Dear colleague,

Three tensile Si films on relaxed SiGe, one undoped and two arsenic-doped, all at 750 °C and under the same resolved shear stress, are enough to locate the charge levels of the dislocation kinks. The glide velocities $v$ below, with independent standard errors $\sigma$, are made up for this exercise and rounded as data are. $E_F$ is the Fermi level at the glide temperature and $E_i$ its intrinsic value.

| Film | $E_F-E_i$ (eV) | $v$ (nm/s) | $\sigma$ (nm/s) |
|---|---|---|---|
| 0, undoped | 0 | 728 | 7 |
| 1, As-doped | 0.12 | 454 | 5 |
| 2, As-doped | 0.28 | 1001 | 10 |

**Problem.** Find the kink acceptor level $E_a$, the kink donor level $E_d$, the Fermi level of slowest glide, and their standard errors. Take temperature and Fermi levels as exact.

**Model.** Let kinks be neutral, singly negative or singly positive, with unit degeneracies, equal mobilities and equilibrium densities. Arsenic acts through $E_F$ alone, and the levels relative to $E_i$ are the same in all films. The neutral density is then independent of $E_F$, and the charged densities relative to it are $e^{(E_F-E_a)/kT}$ and $e^{(E_d-E_F)/kT}$. Since $v$ is proportional to the total kink density,

$$\frac{v(E_F)}{v(E_i)}=\frac{Z(E_F)}{Z(E_i)},\qquad Z=1+e^{(E_F-E_a)/kT}+e^{(E_d-E_F)/kT}.$$

With $E_m=(E_a+E_d)/2$ this becomes

$$Z=1+2e^{(E_d-E_a)/2kT}\cosh\frac{E_F-E_m}{kT},$$

so glide is slowest at $E_F=E_m$.

**Inversion.** Put $x=e^{(E_F-E_i)/kT}$, with $kT=$ 88.2 meV. The velocity is linear in three unknowns:

$$v=\alpha+\beta x+\gamma/x,\qquad E_a-E_i=kT\ln\frac{\alpha}{\beta},\qquad E_d-E_i=kT\ln\frac{\gamma}{\alpha}.$$

Subtracting film 0 gives $g_j=(v_j-v_0)/(x_j-1)=\beta-\gamma/x_j$ for $j=1,2$. Hence

$$\beta=\frac{x_2g_2-x_1g_1}{x_2-x_1},\quad \gamma=\frac{x_1x_2(g_2-g_1)}{x_2-x_1},\quad \alpha=v_0-\beta-\gamma.$$

The data yield $\alpha=$ 200, $\beta=$ 32.6 and $\gamma=$ 496 nm/s.

**Errors.** Write $\Delta=x_2-x_1$. The derivatives with respect to $v_1$ and $v_2$ are

$$\beta_1=\frac{-x_1}{\Delta(x_1-1)},\quad \beta_2=\frac{x_2}{\Delta(x_2-1)},\quad \gamma_1=x_2\beta_1,\quad \gamma_2=x_1\beta_2.$$

Those with respect to $v_0$ are $\beta_0=-\beta_1-\beta_2$ and $\gamma_0=-\gamma_1-\gamma_2$. Finally, $\alpha_i=\delta_{i0}-\beta_i-\gamma_i$. To first order in the errors,

$$\sigma_a^2=(kT)^2\sum_i\left(\frac{\alpha_i}{\alpha}-\frac{\beta_i}{\beta}\right)^2\sigma_i^2,\qquad
\sigma_d^2=(kT)^2\sum_i\left(\frac{\gamma_i}{\gamma}-\frac{\alpha_i}{\alpha}\right)^2\sigma_i^2.$$

In the midpoint $\alpha$ cancels, $E_m-E_i=\tfrac12kT\ln(\gamma/\beta)$, so

$$\sigma_m^2=\left(\frac{kT}{2}\right)^2\sum_i\left(\frac{\gamma_i}{\gamma}-\frac{\beta_i}{\beta}\right)^2\sigma_i^2.$$

**Answer.**

- $E_a-E_i=$ 159.9 ± 5.5 meV
- $E_d-E_i=$ 80.1 ± 6.1 meV
- $E_m-E_i=$ 120.0 ± 0.9 meV

The midpoint's standard error is less than a quarter of either level's, because an error in $\alpha$ shifts the two levels by opposite amounts. By the symmetry of the cosh, your model films glide more slowly than the undoped one for $E_F-E_i$ between 0 and 240 meV, and faster above that.

Which kinks carry the glide at each Fermi level? The plot splits $v$ at 750 °C and fixed stress into its neutral, negative and positive parts, $\alpha$, $\beta x$ and $\gamma/x$; the total passes through all three data points because they determine its three coefficients. The neutral part meets the positive one at $E_d$ and the negative one at $E_a$, while the two charged parts cross at $E_m$, where glide is slowest.

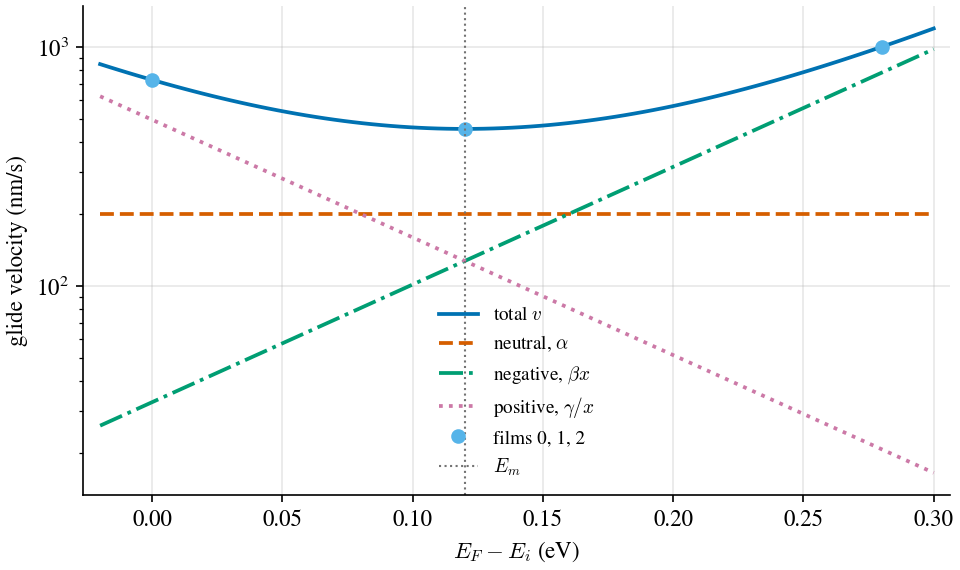

